# Number of wiring levels from supply and demand of track length

**Conventions.** A chip of area $A$ carries $N$ gates, each occupying the area $A/N$. The gate pitch is the side of a square of this area. Wires run parallel to the chip edges, $x$ or $y$, and a wire's length is the sum of its $x$ and $y$ parts. The wire pitch $w$ is line width plus spacing. A track is a strip of width $w$ that can hold one line, and all tracks of one level run in the same direction. The symbol $\lceil z\rceil$ denotes the smallest whole number not below $z$.

## Problem 1: Demand for track length

There are $f$ wires per gate, each wire being counted once, at the gate that drives it. The mean wire length is $L$ gate pitches.

(a) Find the gate pitch $p$.
(b) Find the total wire length $D$.
(c) A netlist gives $t$ wire ends per gate instead, and each wire has two ends. Find $f$.

### Solution

(a) From $p^2=A/N$,

$$p=\sqrt{\frac{A}{N}} .$$

(b) The chip has $fN$ wires of mean length $Lp$. Their total length is

$$D=fN\,L\,p=fNL\sqrt{\frac{A}{N}}=fL\sqrt{NA}.$$

At fixed $f$, $L$ and $A$, four times as many gates need twice the wire length: the number of wires grows fourfold and their mean length halves.

(c) The chip has $tN$ ends and hence $tN/2$ wires. Setting this equal to $fN$ gives $f=t/2$. Inserting $t$ in place of $f$ would count each wire twice and double $D$.

## Problem 2: Supply of track length by one level

The chip is a rectangle with sides $a$ and $b$, both whole multiples of $w$.

(a) Find the total track length of one level, for tracks along $a$ and for tracks along $b$.
(b) The power grid takes a fraction $s$ of the tracks. Of the remaining track length, the router can fill at most a fraction $u$ with signal wires. Find the usable length $T$ and the routing efficiency $e$, defined as usable length divided by total track length.

### Solution

(a) Tracks along $a$ lie side by side across the width $b$. There are $b/w$ of them, each of length $a$, so the total is $ab/w=A/w$. Tracks along $b$ number $a/w$ and have length $b$, which again gives $A/w$. The supply does not depend on the direction of the level.

(b) The power grid leaves the length $(1-s)A/w$, of which the fraction $u$ can be filled:

$$T=\frac{eA}{w},\qquad e=(1-s)\,u .$$

In what follows, a level is taken to accept any set of wire parts along its direction whose total length does not exceed $T$. This premise turns the routing task into a balance of lengths.

## Problem 3: Balance of supply and demand

All levels have the same $w$ and $e$.

(a) Find the number $n$ of levels whose combined usable length equals the demand. Let $n$ be a real number at this stage.
(b) Write $n$ in terms of the ratio $w/p$, and find how it changes when $w$ and $p$ shrink by the same factor at fixed $f$, $L$ and $e$.
(c) By what factor does the power grid raise $n$ at fixed $u$?

### Solution

(a) The balance is $nT=D$, that is

$$n\,\frac{eA}{w}=fL\sqrt{NA}.$$

Division by $eA/w$ and use of $\sqrt{NA}/A=\sqrt{N/A}$ give

$$\boxed{\,n=\frac{fLw}{e}\sqrt{\frac{N}{A}}\,}$$

The product $w\sqrt{N/A}$ is a length divided by a length, so $n$ is a pure number, as it must be.

(b) Since $\sqrt{N/A}=1/p$,

$$n=\frac{fL}{e}\,\frac{w}{p}.$$

A common shrink factor cancels in $w/p$, and $n$ stays the same. If the gates shrink while $w$ is kept, $n$ rises as $1/p$.

(c) With $e=(1-s)u$, the number $n$ is proportional to $1/(1-s)$. The grid therefore raises it by the factor $1/(1-s)$ over its value at $s=0$.

## Problem 4: Whole levels and two directions

A fraction $h$ of the total wire length runs along $x$ and the fraction $1-h$ along $y$, with $0<h<1$.

(a) Find the number of levels $M$ that must be built.
(b) Show that $M\ge\lceil n\rceil$, and give a case in which the two differ.
(c) The $x$ levels now have pitch $w_x$ and the $y$ levels pitch $w_y$, with the same $e$. Find $M$.

### Solution

(a) Wire parts along $x$ need levels with tracks along $x$. Their length is $hD=hnT$, so they need $\lceil hn\rceil$ levels. The parts along $y$ need $\lceil(1-h)n\rceil$ levels. Hence

$$M=\lceil hn\rceil+\lceil(1-h)n\rceil ,\qquad M=2\left\lceil \frac n2\right\rceil\ \text{ for } h=\frac12 .$$

Both terms are at least 1, so at least two levels are needed however small $n$ is.

(b) $M$ is a whole number, and $M\ge hn+(1-h)n=n$. The smallest whole number with this property is $\lceil n\rceil$, hence $M\ge\lceil n\rceil$. For $n=5/2$ and $h=1/2$, each direction needs $\lceil 5/4\rceil=2$ levels. This gives $M=4$, while $\lceil n\rceil=3$.

(c) An $x$ level supplies $eA/w_x$ and a $y$ level $eA/w_y$. Dividing the demand in each direction by the supply of one level gives the loads

$$k_x=\frac{h fL}{e}\frac{w_x}{p},\qquad k_y=\frac{(1-h)fL}{e}\frac{w_y}{p},\qquad M=\lceil k_x\rceil+\lceil k_y\rceil .$$

A level of doubled pitch supplies half the length, so the load of its direction doubles.

## Problem 5: Mean length for a local placement

The gates form a square array, treated as unbounded. A wire from a given gate ends on another gate. Each site at distance $l=|i|+|j|$ gate pitches, with $l\ge1$, is chosen with a probability proportional to $q^{\,l}$, where $0<q<1$.

(a) How many sites lie at distance $l$?
(b) Find the mean length $L$.
(c) Find the fraction $h$.

### Solution

(a) For each of the $2l-1$ values of $i$ with $|i|<l$ there are two values of $j$, namely $\pm(l-|i|)$. For $i=\pm l$ there is one value, $j=0$. The count is $2(2l-1)+2=4l$.

(b) The probability of length $l$ is proportional to $4l\,q^{\,l}$, so

$$L=\frac{\sum_{l\ge1} l^2q^{\,l}}{\sum_{l\ge1} l\,q^{\,l}} .$$

The operator $q\,d/dq$ multiplies each term $q^{\,l}$ by $l$. Applied to $\sum_{l\ge0}q^{\,l}=1/(1-q)$ once and then again, it gives

$$\sum_{l\ge1} l\,q^{\,l}=\frac{q}{(1-q)^2},\qquad \sum_{l\ge1} l^2q^{\,l}=\frac{q(1+q)}{(1-q)^3}.$$

The ratio is

$$L=\frac{1+q}{1-q}.$$

For $q\to0$ it tends to 1, the distance between nearest neighbours.

(c) Exchanging $i$ and $j$ maps the array onto itself and leaves $q^{|i|+|j|}$ unchanged. The means of $|i|$ and $|j|$ are therefore equal, each is $L/2$, and $h=1/2$.

## Problem 6: Mean length for a random placement

The gates now fill a square array of $m\times m=N$ sites, with $m\ge2$. Each wire joins two different gates, and all ordered pairs of different gates are equally probable.

(a) Find the mean length $L_r$ in gate pitches.
(b) Find the corresponding $n_r$, and compare its dependence on $N$ with that for a fixed $L$.

### Solution

(a) Take the column numbers $i$ and $i'$ first. The number of ordered pairs $(i,i')$ with $|i-i'|=d\ge1$ is $2(m-d)$. Hence

$$\sum_{i,i'}|i-i'|=\sum_{d=1}^{m-1}2d(m-d)=m^2(m-1)-\frac{m(m-1)(2m-1)}{3}=\frac{m(m^2-1)}{3}.$$

Each pair of columns occurs with $m^2$ pairs of rows, so the $x$ distances summed over all ordered pairs of sites are $m^3(m^2-1)/3$. The $y$ distances give the same sum. Pairs of equal sites contribute zero, and there are $m^2(m^2-1)$ ordered pairs of different sites. Therefore

$$L_r=\frac{2m^3(m^2-1)/3}{m^2(m^2-1)}=\frac{2m}{3}=\frac23\sqrt N .$$

For $m=2$, a corner gate has neighbours at distances 1, 1 and 2, with mean $4/3$, in agreement.

(b) Inserting $L_r$ into the result of Problem 3 gives

$$n_r=\frac{2fwN}{3e\sqrt A}.$$

At fixed $A$, $w$, $f$ and $e$, random placement makes the number of levels grow as $N$. With a fixed $L$ it grows as $\sqrt N$. If $w$ and $p$ shrink by a common factor $\kappa$ at fixed $A$, then $N$ grows by $\kappa^2$. In that case $n$ stays constant for fixed $L$, whereas $n_r$ grows by $\kappa$.

## Problem 7: Application to a chip with aluminium wires

A square chip of 25 mm² carries 10⁵ gates. Its aluminium wires have a pitch of 1 µm on every level. The wiring model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| wires per gate, $f$ | 1.5 |
| decay factor of the local placement, $q$ | 0.75 |
| fraction of tracks in the power grid, $s$ | 0.2 |
| fillable fraction of the remaining length, $u$ | 0.5 |

(a) Find $p$, $L$, $e$, $D$ and $T$.
(b) Find $n$ and the number of levels $M$.
(c) The $y$ levels are given twice the pitch. Find $M$.
(d) Back at equal pitch, how many gates can two levels serve on the same area, at the same $f$, $L$ and $e$?
(e) At the original number of gates, what fraction of the tracks can the power grid take before two levels no longer suffice?
(f) Find $n_r$ for random placement, using $L_r=\frac23\sqrt N$ also for this $N$, which is not a square number.

### Solution

(a) The gate pitch is $p=\sqrt{A/N}=$ 15.8 µm. The local placement gives $L=(1+q)/(1-q)=$ 7 gate pitches, and the efficiency is $e=(1-s)u=$ 0.400.

The demand is $D=fL\sqrt{NA}=$ 16.6 m. A level has 5000 tracks of length 5 mm, and its usable length is $T=eA/w=$ 10 m.

(b) The balance gives

$$n=\frac{fLw}{e}\sqrt{\frac NA}=\frac DT ,$$

with the value $n=$ 1.66. By Problem 5, half of the length runs in each direction. The load per direction is $n/2=$ 0.830, which is below 1, so one level per direction suffices:

$$M=2\left\lceil\frac n2\right\rceil .$$

**The model chip needs $M=$ 2 signal wiring levels**, one along $x$ and one along $y$. The metal does not enter this count separately once $f$, $L$, $e$, $w$ and $p$ are given.

(c) The load along $x$ remains 0.830. The load along $y$ doubles to 1.66, which lies between 1 and 2. The $y$ direction now needs two levels, and $M=$ 3.

(d) Two levels of equal pitch are full at $n=2$. Solving the boxed formula of Problem 3 for $N$ gives

$$N_{\max}=A\left(\frac{2e}{fLw}\right)^2 ,$$

which is 1.45 × 10⁵ gates, or 1.45 times the present number.

(e) With $e=(1-s)u$, the condition $n=2$ reads $fLw/[(1-s)up]=2$. Hence

$$s_{\max}=1-\frac{fLw}{2up},$$

with the value 0.336. A power grid that takes a larger fraction of the tracks forces additional signal levels.

(f) Random placement has $L_r=$ 211 gate pitches and gives $n_r=$ 50. This is 30.1 times the value for local placement, and the factor equals $L_r/L$ because $n$ is proportional to the mean length.

The number of levels from the balance of lengths, $n$ for local and $n_r$ for random placement, is plotted against the number of gates $N$ on logarithmic axes, at fixed $A=$ 25 mm², $w=$ 1 µm, $f=$ 1.5 and $e=$ 0.400, with $L=$ 7 for the local placement. The local curve rises as $\sqrt N$ and fills two levels at $N_{\max}=$ 1.45 × 10⁵ gates. The random curve rises as $N$ and reaches the same line at only 4000 gates, and the gap between the two curves widens with $N$.

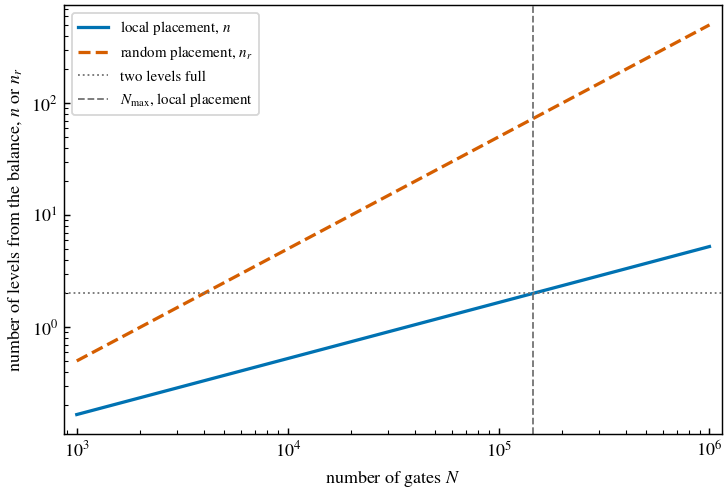

